\section{Skewness amplification in the tail of an SRAM margin}

\subsection{Model and statement}

Let the margin of an SRAM cell be $M=M_0-X$, where $M_0>0$ is its mean and the loss $X$ is a random variable of zero mean and variance $\sigma^2$. The cell fails when $X\ge M_0$. With $Z=X/\sigma$ and $\beta=M_0/\sigma$, the failure probability and the skewness of the loss are
\begin{equation}
Q(\beta)=\Pr(Z\ge\beta),\qquad g=\langle Z^3\rangle ,
\end{equation}
where angle brackets denote expectation. A Gaussian loss has $Q=\Phi(-\beta)$, with $\Phi$ the standard normal distribution function and $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ its density.

The loss is taken to come from the grains of the metal gates. Gate $j$ consists of $N_j$ grains of equal area. Their work functions $W_{jl}$ are independent draws from one bounded distribution with mean $\langle W\rangle$, standard deviation $\sigma_W$ and skewness $\gamma_W$. Two premises connect the grains to the margin. The threshold voltage of a transistor shifts by the deviation of its area-averaged work function from $\langle W\rangle$, divided by the elementary charge $e_0>0$. The loss is linear in these shifts, with dimensionless coefficients $\eta_j$ of either sign. Then
\begin{equation}
X=\sum_j\frac{\eta_j}{e_0N_j}\sum_{l=1}^{N_j}\bigl(W_{jl}-\langle W\rangle\bigr).
\label{eq:loss}
\end{equation}
The second and third central moments of independent terms add, so
\begin{equation}
\sigma^2=\frac{\sigma_W^2}{e_0^2}\sum_j\frac{\eta_j^2}{N_j},\qquad
g=\gamma_W\,\frac{\sum_j\eta_j^3/N_j^2}{\bigl(\sum_j\eta_j^2/N_j\bigr)^{3/2}} .
\label{eq:moments}
\end{equation}
For a single gate of $N$ grains, $g=\mathrm{sgn}(\eta)\,\gamma_W/\sqrt N$: the skewness of the loss is that of one grain reduced by $\sqrt N$. Two gates with equal grain counts and opposite coefficients give $g=0$.

Numbering all grains by one index $i$ puts the standardized loss in the form
\begin{equation}
Z=\sum_i\xi_i,\qquad \langle\xi_i\rangle=0,\qquad
\sum_i\langle\xi_i^2\rangle=1,\qquad |\xi_i|\le\varepsilon ,
\label{eq:sum}
\end{equation}
with independent $\xi_i$. The bound $\varepsilon$ measures how small the contributions are; for one gate it is proportional to $N^{-1/2}$. Since $|\langle\xi_i^3\rangle|\le\varepsilon\langle\xi_i^2\rangle$, the skewness obeys $|g|\le\varepsilon$.

Fix a number $B>0$, let $\varepsilon$ lie below a sufficiently small bound that depends on $B$, and let
\begin{equation}
\beta\ge1,\qquad \varepsilon\beta^2\le B .
\label{eq:range}
\end{equation}
The result to be derived is the leading Cram\'er form of the tail,
\begin{equation}
Q(\beta)=\Phi(-\beta)\exp\!\left(\frac{g\beta^3}{6}+\rho\right),\qquad
\rho=O(\varepsilon\beta+\varepsilon^2\beta^4).
\label{eq:result}
\end{equation}
Here and below, $O(x)$ is a quantity of magnitude at most $Cx$, with a constant $C$ that may depend on $B$ but on nothing else. In the range \eqref{eq:range}, $\varepsilon\beta\le\sqrt{B\varepsilon}$ is small. The remainder $\rho$ tends to zero when $\varepsilon\beta^2\to0$, which for one gate means $\beta/N^{1/4}\to0$. For $\gamma_W\ne0$ the cubic term reaches order one earlier, at $\beta$ of order $N^{1/6}$. Between these two scales a skewness that vanishes as $N^{-1/2}$ changes $Q$ by a factor that does not approach one.

Both derivations use the Mills-ratio inequalities
\begin{equation}
x\le\frac{\varphi(x)}{\Phi(-x)}\le x+\frac1x\qquad(x>0),
\label{eq:mills}
\end{equation}
which give $\varphi(\beta)\le2\beta\,\Phi(-\beta)$ for $\beta\ge1$.

\subsection{First derivation: exponential change of measure}

\paragraph{The tilted law.}
Define the cumulant generating function
\begin{equation}
K(t)=\ln\langle e^{tZ}\rangle=\sum_ik_i(t),\qquad k_i(t)=\ln\langle e^{t\xi_i}\rangle ,
\end{equation}
and, for $t\ge0$, a new probability law in which each grain configuration is reweighted by $e^{tZ-K(t)}$. Expectations under this law are written $\langle\cdot\rangle_t$. The weight is a product of factors $e^{t\xi_i-k_i(t)}$, so the contributions remain independent. The derivatives of $k_i$ at $t$ are the cumulants of $\xi_i$ under the tilted law. If $m_r$ is the $r$th tilted central moment of $\xi_i$, then $k_i''=m_2$, $k_i'''=m_3$ and $k_i^{(4)}=m_4-3m_2^2$.

\paragraph{Expansion of $K$.}
A variable confined to $[-\varepsilon,\varepsilon]$ has variance at most $\varepsilon^2$ and lies within $2\varepsilon$ of its mean. Hence $m_4\le4\varepsilon^2m_2$ and $3m_2^2\le3\varepsilon^2m_2$, and the difference of these two non-negative terms obeys $|k_i^{(4)}|\le4\varepsilon^2m_2$. Jensen's inequality gives $k_i(t)\ge0$, so the weight of one contribution is at most $e^{\varepsilon t}$ and $m_2\le\langle\xi_i^2\rangle_t\le e^{\varepsilon t}\langle\xi_i^2\rangle$. Summing over $i$ yields $|K^{(4)}(t)|\le4\varepsilon^2e^{\varepsilon t}$. At the origin $K=K'=0$, $K''=1$ and $K'''=g$. For $0\le t\le2\beta$, Taylor's theorem therefore gives
\begin{equation}
\begin{aligned}
K(t)&=\tfrac12t^2+\tfrac16gt^3+O(\varepsilon^2t^4),\\
K'(t)&=t+\tfrac12gt^2+O(\varepsilon^2t^3),\\
K''(t)&=1+gt+O(\varepsilon^2t^2).
\end{aligned}
\label{eq:Kexp}
\end{equation}

\paragraph{Choice of the tilt.}
Choose $t$ so that the tilted mean of $Z$ lies on the failure boundary, $K'(t)=\beta$. The function $K'$ increases from zero, and $K'(2\beta)=2\beta[1+O(\varepsilon\beta)]$ exceeds $\beta$, so there is one such $t$ in $(0,2\beta)$. The second line of \eqref{eq:Kexp} first gives $t=\beta[1+O(\varepsilon\beta)]$ and then, on substituting this back,
\begin{equation}
t=\beta-\tfrac12g\beta^2+O(\varepsilon^2\beta^3).
\label{eq:tilt}
\end{equation}
Set $s=\sqrt{K''(t)}$, $U=(Z-\beta)/s$ and $\lambda=ts$. Under the tilted law $U$ has zero mean and unit variance, and $\lambda=\beta[1+O(\varepsilon\beta)]$. Undoing the reweighting expresses the failure probability as
\begin{equation}
Q=\bigl\langle e^{K(t)-tZ}\,\mathbf 1_{Z\ge\beta}\bigr\rangle_t=e^{-I}J,\qquad
I=t\beta-K(t),\qquad
J=\bigl\langle e^{-\lambda U}\,\mathbf 1_{U\ge0}\bigr\rangle_t ,
\label{eq:split}
\end{equation}
where $\mathbf 1$ is the indicator of the event in its subscript.

\paragraph{The exponent.}
The identity $t\beta-t^2/2=\beta^2/2-(t-\beta)^2/2$ and the first line of \eqref{eq:Kexp} give
\begin{equation}
I=\tfrac12\beta^2-\tfrac12(t-\beta)^2-\tfrac16gt^3+O(\varepsilon^2\beta^4)
=\tfrac12\beta^2-\tfrac16g\beta^3+O(\varepsilon^2\beta^4).
\label{eq:I}
\end{equation}
The second equality holds because $t-\beta=O(\varepsilon\beta^2)$, which makes both $(t-\beta)^2$ and $g(t^3-\beta^3)$ terms of order $\varepsilon^2\beta^4$.

\paragraph{The prefactor.}
The Berry--Esseen theorem applies to independent terms with finite third moments, whether or not they are identically distributed. It bounds the difference between the distribution function of their standardized sum and $\Phi$ by a numerical constant times the sum of the third absolute central moments, divided by the cube of the standard deviation. Under the tilted law that sum is at most $2\varepsilon s^2$, so the difference is $O(\varepsilon/s)=O(\varepsilon)$ at every argument. Writing $e^{-\lambda U}=\int_U^\infty\lambda e^{-\lambda u}\,du$ and exchanging the integral with the expectation gives
\begin{equation}
J=\int_0^\infty\lambda e^{-\lambda u}\,{\Pr}_t(0\le U\le u)\,du
=\int_0^\infty\lambda e^{-\lambda u}\bigl[\Phi(u)-\tfrac12\bigr]du+O(\varepsilon).
\end{equation}
Integration by parts and completion of the square turn the last integral into
\begin{equation}
R(\lambda)=\int_0^\infty e^{-\lambda u}\varphi(u)\,du=e^{\lambda^2/2}\,\Phi(-\lambda).
\end{equation}
By \eqref{eq:mills}, $1/R(\lambda)=O(\beta)$, so the absolute error $O(\varepsilon)$ in $J$ is a relative error $O(\varepsilon\beta)$. The same inequalities place the logarithmic derivative
\begin{equation}
\frac{d\ln R}{d\ln\lambda}=\lambda^2-\frac{\lambda\,\varphi(\lambda)}{\Phi(-\lambda)}
\end{equation}
between $-1$ and $0$. Replacing $\lambda$ by $\beta$ thus costs another relative error $O(\varepsilon\beta)$, and \eqref{eq:split} becomes
\begin{equation}
Q=\Phi(-\beta)\exp\!\left[\tfrac12\beta^2-I+O(\varepsilon\beta)\right].
\label{eq:QI}
\end{equation}
Inserting \eqref{eq:I} cancels the term $\beta^2/2$ and gives \eqref{eq:result}.

\subsection{Second derivation: counting grain configurations}

\paragraph{The lattice of losses.}
Consider one gate whose $N$ grains have two possible orientations, with work functions that differ by $\Delta W>0$. Let $p$ be the probability of the orientation that raises the loss, let $q=1-p$, and let $n$ be the number of grains with that orientation. Equation \eqref{eq:loss} becomes $X=|\eta|\Delta W(n-Np)/(e_0N)$, so
\begin{equation}
\sigma=\frac{|\eta|\Delta W}{e_0}\sqrt{\frac{pq}{N}},\qquad
Z=z_n=h\,(n-Np),\qquad h=\frac1{\sqrt{Npq}} .
\label{eq:lattice}
\end{equation}
The standardized loss lies on a lattice of spacing $h$. Each $\xi_i$ equals $qh$ with probability $p$ and $-ph$ with probability $q$. Therefore
\begin{equation}
g=Nh^3(pq^3-qp^3)=(q-p)h,\qquad \varepsilon=h\max(p,q).
\label{eq:gbin}
\end{equation}
Since $h/2\le\varepsilon\le h$, orders in $h$ and in $\varepsilon$ are interchangeable, and \eqref{eq:range} implies $\beta^2\le2B/h$. Counting the configurations with a given $n$ gives
\begin{equation}
Q=\sum_{z_n\ge\beta}P_n,\qquad P_n=\binom Nn p^nq^{N-n}.
\label{eq:binom}
\end{equation}

\paragraph{One term.}
Write $z$ for $z_n$, so that $n=Np(1+qhz)$ and $N-n=Nq(1-phz)$, and take $z\ge1$ with $hz$ small. Stirling's formula, $\ln m!=m\ln m-m+\frac12\ln(2\pi m)+O(1/m)$, applies to all three factorials with an error $O(h^2)$, because $1/(Np)=qh^2$ and $1/(Nq)=ph^2$. It gives
\begin{equation}
P_n=\frac{h\,\exp[-S(z)+O(h^2)]}{\sqrt{2\pi(1+qhz)(1-phz)}},
\end{equation}
where
\begin{equation}
S(z)=Np\,(1+qhz)\ln(1+qhz)+Nq\,(1-phz)\ln(1-phz).
\end{equation}
Expand both terms with $(1+u)\ln(1+u)=u+u^2/2-u^3/6+u^4/12+O(|u|^5)$ and use $Npqh^2=1$. The linear terms cancel. The quadratic terms add to $(q+p)z^2/2$, the cubic terms to $-(q^2-p^2)hz^3/6$, and the quartic terms to $(q^3+p^3)h^2z^4/12$. With $p+q=1$ and \eqref{eq:gbin},
\begin{equation}
S(z)=\tfrac12z^2-\tfrac16gz^3+\tfrac1{12}(1-3pq)h^2z^4+O(h^3z^5).
\label{eq:S}
\end{equation}
The factors $1+qhz$ and $1-phz$ under the square root contribute $O(hz)$ to the logarithm, so
\begin{equation}
P_n=h\,\varphi(z)\exp\!\left[\tfrac16gz^3+O(hz+h^2z^4)\right].
\label{eq:local}
\end{equation}

\paragraph{The far tail.}
Cut the sum \eqref{eq:binom} at $z_*=2\sqrt{B/h}$, where $hz$ is still small. The ratio of successive terms satisfies
\begin{equation}
\frac{P_{n+1}}{P_n}=\frac{(N-n)p}{(n+1)q}=\frac{1-phz}{1+qhz+qh^2}\le\frac1{1+hz}
\qquad(z>0),
\end{equation}
since $(1-phz)(1+hz)\le1+qhz$. The terms beyond $z_*$ are thus bounded by a geometric series whose sum is $1+1/(hz_*)$ times the first of them. By \eqref{eq:local} they total at most $\exp[-2B/h+O(h^{-1/2})]$. Because $\beta^2\le2B/h$, the expression $\Phi(-\beta)e^{g\beta^3/6}$ is at least $\exp[-B/h+O(h^{-1/2})]$. Relative to it, the far tail is at most $\exp[-B/h+O(h^{-1/2})]$, which is $O(h)$. The same bound holds for the sum of $h\varphi(z_n)$ beyond $z_*$, relative to $\Phi(-\beta)$.

\paragraph{The near tail.}
For $\beta\le z\le z_*$ put $y=z-\beta$ and write \eqref{eq:local} as
\begin{equation}
P_n=e^{g\beta^3/6}\,h\varphi(z)\,e^{E},\qquad
|E|\le\tfrac12hz^2y+O(hz+h^2z^4),
\label{eq:E}
\end{equation}
where $z^3-\beta^3\le3z^2y$ and $|g|\le h$ have been used. First set $E=0$. The density $\varphi$ decreases for positive arguments, so the sum of $h\varphi(z)$ over a lattice of spacing $h$ on $z\ge\beta$ differs from its integral $\Phi(-\beta)$ by at most $h\varphi(\beta)$. By \eqref{eq:mills} this is a relative error $O(h\beta)$.

To restore $E$, note that $hz^2\le4B$ in this interval, so that $|E|\le2By+O(1)$. Use $|e^E-1|\le|E|e^{|E|}$, the identity $\varphi(z)=\varphi(\beta)e^{-\beta y-y^2/2}$, and the bound $2By-y^2/2\le2B^2$. Together they give
\begin{equation}
\sum h\varphi(z)\,|e^E-1|\le O(1)\,\varphi(\beta)\sum h\,e^{-\beta y}|E| ,
\end{equation}
with both sums taken over the lattice points of the interval. Since $h\beta$ is small, $\sum hy^ke^{-\beta y}=O(\beta^{-k-1})$ for $k=0,\dots,4$. Inserting $z=\beta+y$ in the bound \eqref{eq:E} and summing each power of $y$ shows that the right side is $\varphi(\beta)\,O(h+h^2\beta^3)$. By \eqref{eq:mills} this is $\Phi(-\beta)\,O(h\beta+h^2\beta^4)$. Adding the near and far tails gives
\begin{equation}
Q=\Phi(-\beta)\,e^{g\beta^3/6}\bigl[1+O(h\beta+h^2\beta^4)\bigr].
\end{equation}
The terms with $y\le1/\beta$ number about $1/(h\beta)$ and have bounded $E$, so they keep the bracket above a positive constant. Its logarithm is therefore $O(h\beta+h^2\beta^4)$, which is \eqref{eq:result}.

\subsection{What each route assumes}

\paragraph{The first route.}
The change of measure assumes independence and the conditions \eqref{eq:sum}. Independence makes $K$ a sum and permits the Berry--Esseen theorem under the tilted law. The bound $\varepsilon$ makes $K$ finite and controls both its fourth derivative and the Berry--Esseen error. The contributions need not share a distribution or possess a density. This route therefore covers several transistors with different coefficients, any number of orientations, and unequal grain areas that are fixed in advance, provided each weighted contribution respects the bound.

\paragraph{The second route.}
The count assumes independent grains of equal weight, each with the same two values and the same probabilities, so that the single integer $n$ fixes the loss. Its large parameter is $Npq$, and its error bounds are uniform in $p$. It uses Stirling's formula and needs neither a generating function nor a central limit theorem. In return for the narrower model it yields the individual probabilities \eqref{eq:local}. When $\beta$ passes a lattice point, $Q$ drops by $P_n$, which by \eqref{eq:local} and \eqref{eq:result} is a fraction of order $h\beta$ of $Q$. No expression continuous in $\beta$ can follow these steps with a relative error of smaller order than $\varepsilon\beta$.

\paragraph{Both routes: the range of $\beta$.}
The term $\varepsilon^2\beta^4$ in the remainder can be identified. The moment bounds of the first route give $|k_i^{(5)}|=|m_5-10m_3m_2|\le28\varepsilon^3m_2$. Hence $K$ continues with $\kappa t^4/24+O(\varepsilon^3t^5)$, where $\kappa=K^{(4)}(0)$ is the fourth cumulant of $Z$. By \eqref{eq:tilt}, the terms $-(t-\beta)^2/2$ and $-gt^3/6$ in \eqref{eq:I} contribute $-g^2\beta^4/8$ and $+g^2\beta^4/4$ at this order. Since $\varepsilon^3\beta^5\le B^2\varepsilon\beta$, equation \eqref{eq:QI} becomes
\begin{equation}
\ln\frac{Q}{\Phi(-\beta)}=\frac{g\beta^3}{6}+\frac{(\kappa-3g^2)\beta^4}{24}+O(\varepsilon\beta).
\label{eq:quartic}
\end{equation}
For two orientations $\kappa=(1-6pq)h^2$, and the quartic term equals $-(1-3pq)h^2\beta^4/12$, in agreement with the quartic term of $-S(\beta)$ in \eqref{eq:S}. Because $pq\le1/4$, it is negative for every $p$. For this model the condition $\varepsilon\beta^2\to0$ is thus necessary as well as sufficient for $\rho\to0$.

\paragraph{Both routes: independence and linearity.}
If all grains of a two-orientation gate shared one random orientation, $Z$ would take two values, and $Q$ would vanish for $\beta>\sqrt{q/p}$ whatever the grain count. A large $N$ therefore does not replace independence.

The role of linearity follows from moving the failure boundary by an amount $\delta=O(\varepsilon\beta^2)$, with $\beta\ge2$. By \eqref{eq:mills}, $\ln\Phi(-\beta)$ changes by $-\beta\delta+O(|\delta|/\beta+\delta^2)$, while the cubic term changes by $O(\varepsilon\beta^2|\delta|)$. Hence
\begin{equation}
Q(\beta+\delta)=\Phi(-\beta)\exp\!\left[\tfrac16g\beta^3-\beta\delta+O(\varepsilon\beta+\varepsilon^2\beta^4)\right].
\label{eq:shift}
\end{equation}
A nonlinear margin that moves the boundary in $Z$ by $\delta=-a\beta^2$, with $a=O(\varepsilon)$, multiplies $Q$ by $e^{a\beta^3}$ to this order. That factor has the same form as the skewness factor, so the use of \eqref{eq:moments} for $g$ rests on the linear law \eqref{eq:loss}.

\subsection{Consequences for a model gate}

Choosing $\delta=g\beta^2/6$ in \eqref{eq:shift} restores the Gaussian failure probability $\Phi(-\beta)$ within the stated remainder. By \eqref{eq:mills}, $\ln\Phi(-\beta)$ falls with a slope of magnitude at least $\beta$, so that remainder corresponds to a further shift $O(\varepsilon+\varepsilon^2\beta^3)$ of the boundary. For a two-orientation gate, the mean margin at which $Q$ crosses this target therefore differs from $\beta\sigma$ by
\begin{equation}
\Delta M_0=\frac{\sigma g\beta^2}{6}+\sigma\,O(h+h^2\beta^3),\qquad
\frac{\sigma g\beta^2}{6}=\frac{|\eta|\Delta W\,(q-p)\,\beta^2}{6e_0N}.
\end{equation}
For fixed $p\ne1/2$, the skewness term dominates the remainder when $\beta$ is large and $h\beta$ is small. At fixed grain area and fixed $\beta$, this term falls as the inverse gate area, whereas $\sigma$ falls as its inverse square root.

Take a model gate with assumed parameters: $N=400$ grains, a work-function difference of 0.2 eV, a probability of 0.2 for the orientation with the higher work function, and $|\eta|=0.5$. Equations \eqref{eq:lattice} and \eqref{eq:gbin} give a standard deviation of 2 mV, a spacing $h=0.125$ and $|g|=0.0750$. The skewness is positive for $\eta>0$; reversing $\eta$ interchanges $p$ and $q$ and reverses $g$. Table~\ref{tab:ratio} compares the cubic factor of \eqref{eq:result}, the two-term exponent of \eqref{eq:quartic}, and the binomial sum \eqref{eq:binom}. The thresholds are $\beta=3+h/2,\dots,6+h/2$, which lie midway between lattice points because $Np$ and $1/h$ are integers here.

\begin{table}[ht]
\centering
\caption{The ratio $Q/\Phi(-\beta)$ for the model gate: from the cubic term, from the cubic and quartic terms, and from the binomial sum.}
\label{tab:ratio}
\begin{tabular}{c|ccc|ccc}
\hline
 & \multicolumn{3}{c|}{$g>0$} & \multicolumn{3}{c}{$g<0$}\\
$\beta$ & cubic & with quartic & sum & cubic & with quartic & sum\\
\hline
3.0625 & 1.43 & 1.35 & 1.35 & 0.698 & 0.658 & 0.656\\
4.0625 & 2.31 & 1.92 & 1.98 & 0.433 & 0.360 & 0.341\\
5.0625 & 5.06 & 3.24 & 3.56 & 0.198 & 0.127 & 0.104\\
6.0625 & 16.2 & 6.49 & 8.16 & 0.0617 & 0.0247 & 0.0141\\
\hline
\end{tabular}
\end{table}

In every row and for both signs, the cubic factor lies above the sum, and the quartic term reduces the logarithmic discrepancy. The third row corresponds to a mean margin of 10.1 mV. At that margin an array of $2^{24}$ such cells has a mean number of failing cells equal to 3.47 for a Gaussian loss, 12.4 for positive skewness and 0.361 for negative skewness. At equal mean and variance, the model's small skewness thus changes the failure rate several-fold in either direction.

The ratio $Q/\Phi(-\beta)$ is plotted against $\beta$ for this gate, with $N=400$, $p=0.2$ and $g=\pm0.0750$; the points are the binomial sums at thresholds midway between lattice points. Both signs give nearly the Gaussian result at $\beta$ close to 1, and the two branches separate ever faster further into the tail. At large $\beta$ the cubic factor overestimates both sums, and the quartic term brings the curves closer to them.

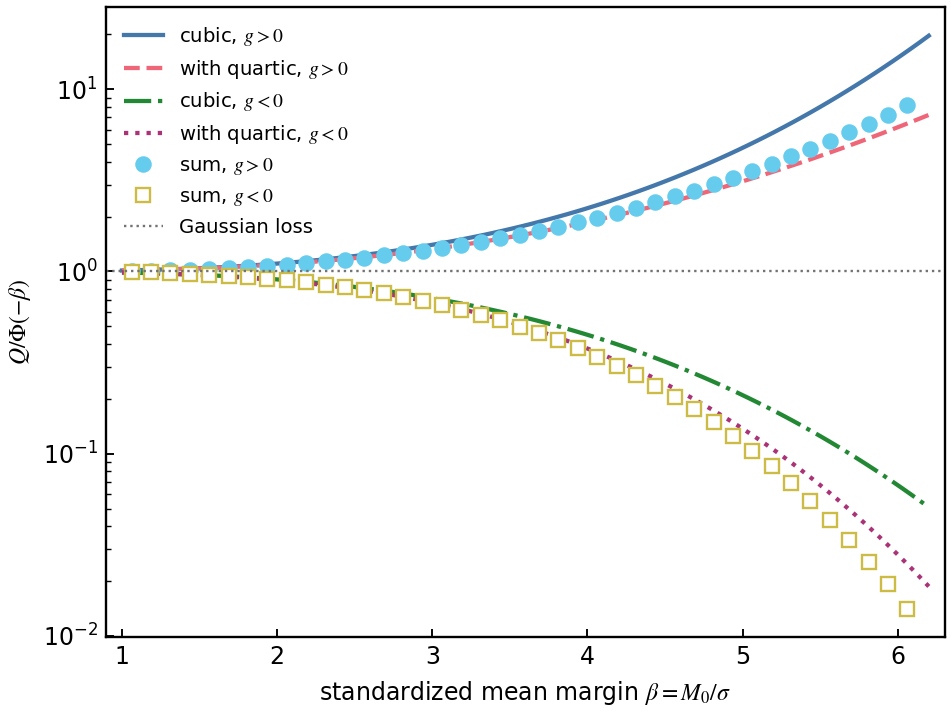

For positive skewness the third row has a cubic exponent of 1.62 and a remainder $\rho=-0.351$. A second model gate with an assumed $N=25600$ grains, otherwise the same, has at $\beta=10+h/2$ a skewness of 0.00937, a cubic exponent of 1.57 and a remainder $\rho=-0.0994$. Its binomial sum is 4.34 times the Gaussian tail, against 4.79 from the cubic term: the remainder has shrunk while the several-fold amplification persists.